A model two-level system with a gap of 0.010 hartree is to pass its energy to one damped oscillator mode. You may choose the mode's frequency $\Omega$ and amplitude damping $\kappa$; the coupling strength ($3\times10^{-4}$ hartree) and mean occupation (0.05) are fixed. The mean transfer time must stay below 0.7 ps, and the bath memory time, $1/\kappa$ in atomic units, below 1 % of it, so that a memoryless rate equation is a reasonable description. Fabrication scatters $\Omega$ by ±1 and $\kappa$ by ±0.3, in the units of the axes. Choose the nominal mode.

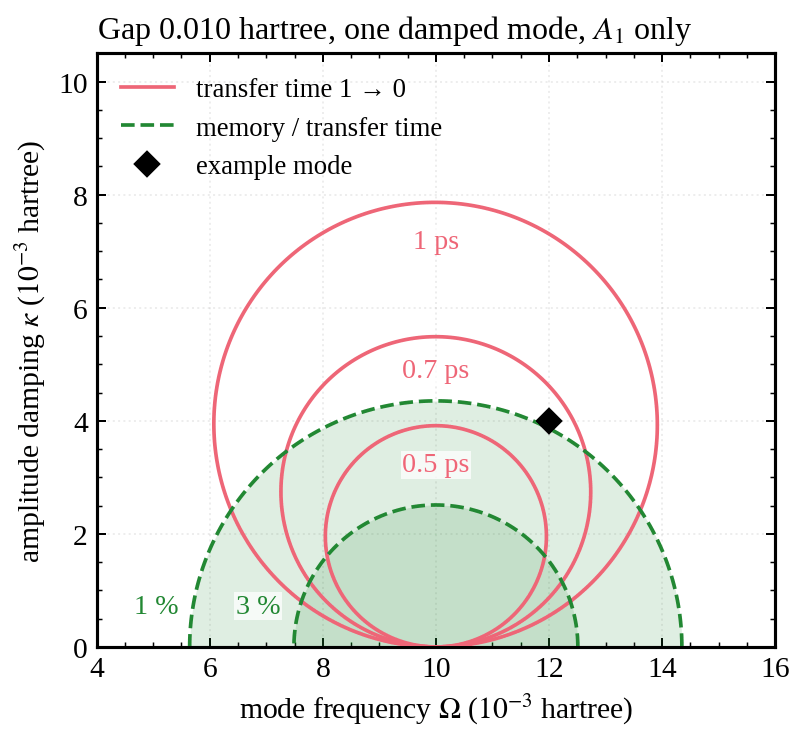

**Where to look.** The golden-rule transfer is faster than the labelled time inside each solid loop. The memory is short enough outside the larger dashed arch. The usable region is therefore the part of the 0.7 ps loop that rises clear of the pale green.

**Choice.** The black diamond meets both limits, but a shift of one unit to the left puts it in the green. Centre the design on resonance instead, $\Omega = 10$, where the region is tallest. The scatter then needs a box two units wide. Its floor must clear the summit of the 1 % arch; its ceiling is set by the 0.7 ps loop at $\Omega = 9$ and 11. Read those two heights. They lie about 0.9 apart, and midway between them is

$$\Omega = 10,\qquad \kappa \approx 4.85 \quad (10^{-3}\ \text{hartree}).$$

**Margin.** The scatter in $\kappa$ uses 0.6 of the 0.9, leaving about 0.15 spare above and below.

**Could the specification be tightened to 0.5 ps?** Compare that loop with the 1 % arch: no part of it emerges. Along the arch the transfer time is $100/\kappa$, so the fastest allowed mode sits at the summit. Insert the height you read there, with 1 atomic unit of time = 0.0242 fs, and you get about 0.55 ps. Going faster at the same memory limit requires stronger coupling, together with more damping.